# Vacancy migration in copper: how the jump rate responds in Flynn's dynamical model

An atom next to a vacancy in fcc Cu jumps into it at a rate $w$. I change one thing at a time: the temperature, the atomic mass, the critical displacement, one elastic constant, or the pressure. Which way does $w$ move, and by how much?

## The rate I start from

I put the jumper at the origin and the vacancy at $\tfrac a2(1,1,0)$, with an assumed lattice parameter $a$ = 0.36 nm and atomic volume $\Omega=a^3/4$. The jumper has to pass four gate atoms, at $\tfrac a2(1,0,\pm1)$ and $\tfrac a2(0,1,\pm1)$. Their centre lies a distance $d=a/(2\sqrt2)$ along the jump direction $\mathbf n$. In terms of the displacements $\mathbf u$, the reaction coordinate is

$$x=\mathbf n\cdot\Big(\mathbf u_0-\tfrac14\sum_{j=1}^{4}\mathbf u_j\Big).$$

My premises are these.

1. The vibrations are classical, harmonic and in equilibrium, and are those of a perfect crystal of $N$ atoms of mass $M$.
2. Each upward crossing of $x=q$ counts as one jump. The ratio $\delta=q/d$ is an assumed parameter.
3. Every mode is treated as a long wave, so that $x=-d\,\varepsilon_{nn}$, with $\varepsilon_{nn}$ the strain along $\mathbf n$. Each of the three branches fills a sphere of radius $k_D=(6\pi^2/\Omega)^{1/3}$, with $\omega^2=C_bk^2\Omega/M$.
4. One branch is longitudinal, with $C_b=c_{11}$. The other two are transverse, with $C_b=(c_{11}-c_{12})/2$ and $C_b=c_{44}$, and have equal angular weights. I require $c_{11}>c_{12}>0$ and $c_{44}>0$.

By the first premise $x$ and $\dot x$ are independent Gaussian variables of zero mean. With $p$ their joint density, Rice's upcrossing formula gives

$$w=\int_0^\infty \dot x\,p(q,\dot x)\,d\dot x=\langle\nu^2\rangle^{1/2}e^{-q^2/2\langle x^2\rangle},\qquad \langle\nu^2\rangle=\frac{\langle\dot x^2\rangle}{4\pi^2\langle x^2\rangle}.$$

By equipartition, a mode of polarisation $\mathbf e$ gives each atom a mean square displacement $k_BT/(NM\omega^2)$. Its contribution to $\langle x^2\rangle$ is therefore

$$\frac{d^2k_BT}{N\Omega C_b}\,(\hat{\mathbf k}\cdot\mathbf n)^2(\mathbf e\cdot\mathbf n)^2,$$

independent of the wave number. Let $\theta$ be the angle between $\mathbf k$ and $\mathbf n$. The angular factor averages to $\langle\cos^4\theta\rangle=1/5$ for the longitudinal branch and to $\langle\cos^2\theta\sin^2\theta\rangle=2/15$ for the transverse pair together. Summing over $N$ modes per branch, I get

$$\langle x^2\rangle=\frac{d^2k_BT}{2c\,\Omega},\qquad \frac{15}{2c}=\frac{3}{c_{11}}+\frac{2}{c_{11}-c_{12}}+\frac{1}{c_{44}}\equiv S. \tag{1}$$

For $\langle\dot x^2\rangle$ each contribution is multiplied by $\omega^2$, which cancels the modulus. The angular weights add to $1/3$ and $\langle k^2\rangle=\tfrac35k_D^2$, so $\langle\dot x^2\rangle=d^2k_BT\,k_D^2/(5M)$. Rice's formula becomes

$$w=\sqrt{\tfrac35}\,\nu_D\,e^{-G_m/k_BT},\qquad G_m=c\,\Omega\,\delta^2,\qquad \nu_D=\frac{k_D}{2\pi}\sqrt{\frac{2c\,\Omega}{3M}}. \tag{2}$$

Here $G_m$ is the migration barrier. The Debye frequency $\nu_D$ is the root mean square of the three branch cutoffs, weighted by their shares of $\langle x^2\rangle$.

## Reference state

I take the compiled room-temperature constants $c_{11}$ = 168.3 GPa, $c_{12}$ = 121.2 GPa and $c_{44}$ = 75.7 GPa (Blaschke), and assign them to the model at $T$ = 800 K and zero pressure. The mass is $M$ = 63.55 amu, and I assume $\delta^2$ = 0.10. Since they rest on assumed parameters, the numbers below are the model's.

Equations (1) and (2) give $c$ = 102 GPa, $G_m$ = 0.743 eV, $\nu_D$ = 7.50 THz and $w$ = 1.21 × 10⁸ s⁻¹ for one given neighbour of the vacancy. The reduced barrier $g=G_m/k_BT$ is 10.8.

The frequency corresponds to $h\nu_D/k_B$ = 360 K. Calibrating it to the compiled Debye temperature of 343 K (Wikipedia) would multiply every rate by 0.953 and leave the ratios below unchanged.

## Predictions by reasoning

Because $\nu_D\propto c^{1/2}\Omega^{1/6}M^{-1/2}$, differentiating (2) gives

$$d\ln w=g\,d\ln T-\tfrac12\,d\ln M-g\,d\ln\delta^2+\big(\tfrac12-g\big)\,d\ln c+\big(\tfrac16-g\big)\,d\ln\Omega. \tag{3}$$

I call $s_y=d\ln w/d\ln y$ the sensitivity to a quantity $y$.

**Heating at fixed volume and moduli.** Both variances grow in proportion to $T$, so the prefactor stays put while the distribution of $x$ widens. The rate must rise, with $s_T=g$.

**Heavier atoms throughout the crystal.** The mass is absent from $\langle x^2\rangle$, so the barrier is unchanged. The same excursions are made more slowly, and the rate falls with $s_M=-1/2$.

**A larger critical displacement.** The threshold moves further into the tail of an unchanged Gaussian. The rate falls, with $s_{\delta^2}=-g$.

**One elastic constant raised, at fixed volume.** Compliances add in (1), and the shear branch $(c_{11}-c_{12})/2$ supplies 58 % of $\langle x^2\rangle$. Raising $c_{11}$ stiffens both this branch and the longitudinal one, so the barrier should rise. Raising $c_{44}$ stiffens the branch with the smallest share, so the barrier should rise by less. Raising $c_{12}$ *softens* the dominant branch, so the barrier should fall.

For the sizes I define $\eta_{ij}=\partial\ln c/\partial\ln c_{ij}$:

$$\eta_{11}=\frac1S\Big[\frac3{c_{11}}+\frac{2c_{11}}{(c_{11}-c_{12})^2}\Big],\qquad \eta_{12}=-\frac{2c_{12}}{S\,(c_{11}-c_{12})^2},\qquad \eta_{44}=\frac1{S\,c_{44}}.$$

Their values are 2.31, −1.49 and 0.180. They sum to 1, because scaling all three constants scales $c$ by the same factor. By (3), $s_{ij}=(\tfrac12-g)\eta_{ij}$, which gives −23.7, 15.3 and −1.85. A larger $c$ raises the prefactor as well as the barrier, and the barrier wins for $g>1/2$.

**Pressure.** Compression reduces $\Omega$, which by itself lowers $c\,\Omega\,\delta^2$, so the sign depends on how fast the moduli stiffen. I hold $\delta$ fixed and let all three moduli scale as $\Omega^{-m}$, with $m=2\gamma+\tfrac13$ and an assumed Grüneisen parameter $\gamma$ = 2. Then $\nu_D\propto\Omega^{-\gamma}$ and $G_m\propto\Omega^{2/3-2\gamma}$, so

$$s_\Omega=g\big(2\gamma-\tfrac23\big)-\gamma,$$

which is 33.9. Compression raises the barrier for $\gamma>1/3$, and here it should slow the jump.

I use $B=(c_{11}+2c_{12})/3$ = 136.9 GPa as the isothermal bulk modulus. To first order in the pressure $P$,

$$\Delta\ln w=-\frac{s_\Omega P}{B},\qquad V_m\equiv\frac{\partial G_m}{\partial P}=\big(2\gamma-\tfrac23\big)\frac{G_m}{B}.$$

The migration volume $V_m$ is 0.248 of an atomic volume.

**Heating at zero pressure.** Now the crystal expands, and I let the moduli depend on temperature through the same volume law. For the linear expansion coefficient I take the compiled $\alpha$ = 16.5 ppm/K (Kaye and Laby, room temperature) and hold it constant. Expansion lowers the barrier, so the rate should rise faster than at fixed volume. The sensitivity is $g+3\alpha T s_\Omega$ = 12.1.

## The calculation

I raise each parameter in turn by the fraction $f$ = 2 %, for which the first-order prediction is $\Delta\ln w=s\ln(1+f)$. For the pressure I apply $P$ = 1 GPa. I then recompute the new rate $w'$ from (1) and (2) without linearising.

The curves for $c_{11}$ and $c_{12}$ leave $w'/w=1$ fastest and in opposite directions, because these two constants stiffen and soften the dominant shear branch. Each curve shows $w'/w$ on a logarithmic axis as one parameter is raised by the fraction $f$, with the volume and the other parameters held at the reference state, where $T$ = 800 K and $g$ = 10.8. Temperature and $\delta^2$ have smaller, nearly opposite effects, while $c_{44}$ and the mass move the rate least.

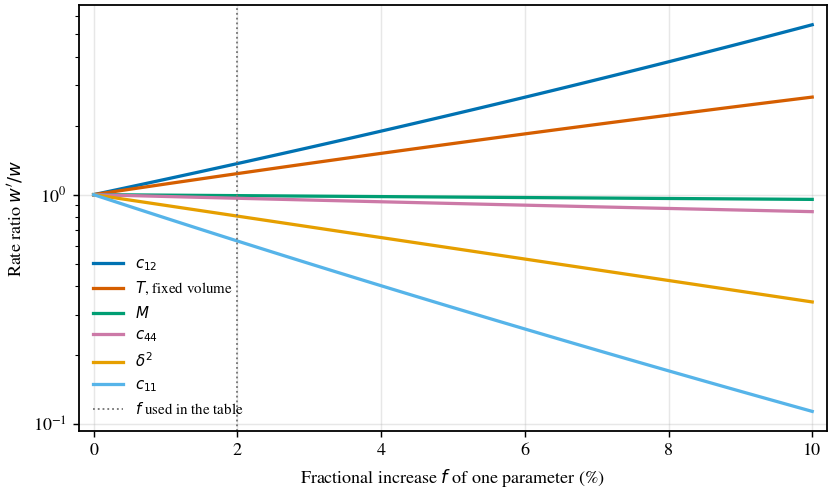

Two rows need a new volume $\Omega'$. Thermal expansion gives $\Omega'/\Omega=e^{3\alpha fT}$. Under pressure, integrating $dP=-B\,d\ln\Omega$ with $B\propto\Omega^{-m}$ gives $\Omega'/\Omega=(1+mP/B)^{-1/m}$, where $B$ is the reference value.

| Change | $\Delta G_m$ (meV) | Predicted $\Delta\ln w$ | Calculated $\Delta\ln w$ | $w'/w$ |
|---|---|---|---|---|
| $T$ up, fixed volume | 0 | 0.213 | 0.211 | 1.235 |
| $T$ up, zero pressure | −1.96 | 0.240 | 0.238 | 1.268 |
| $M$ up | 0 | −0.00990 | −0.00990 | 0.990 |
| $\delta^2$ up | 14.9 | −0.213 | −0.216 | 0.806 |
| $c_{11}$ up | 33.6 | −0.469 | −0.465 | 0.628 |
| $c_{12}$ up | −22.6 | 0.303 | 0.312 | 1.366 |
| $c_{44}$ up | 2.63 | −0.0366 | −0.0363 | 0.964 |
| Pressure applied | 18.0 | −0.248 | −0.247 | 0.781 |

## What I conclude

Every sign comes out as predicted, and the largest relative difference between predicted and calculated $\Delta\ln w$ is 3.1 %.

Among the equal fractional changes, $c_{11}$ has the largest effect and the mass the smallest. Raising $c_{12}$ speeds the jump more than raising the temperature by the same fraction does. The large sensitivities to $c_{11}$ and $c_{12}$ come from their difference in (1): the change of 2 % in $c_{12}$ lowers $c_{11}-c_{12}$ by 5.1 %.

The two heating rows imply different Arrhenius slopes. Defining $E_a=k_BT^2\,d\ln w/dT$, I find $E_a=G_m$ = 0.743 eV at fixed volume. At zero pressure,

$$E_a=G_m+3\alpha\,k_BT^2\,s_\Omega,$$

which is 0.835 eV. In this model thermal expansion lowers the barrier as the crystal warms, and that same decline makes the Arrhenius energy larger than the barrier.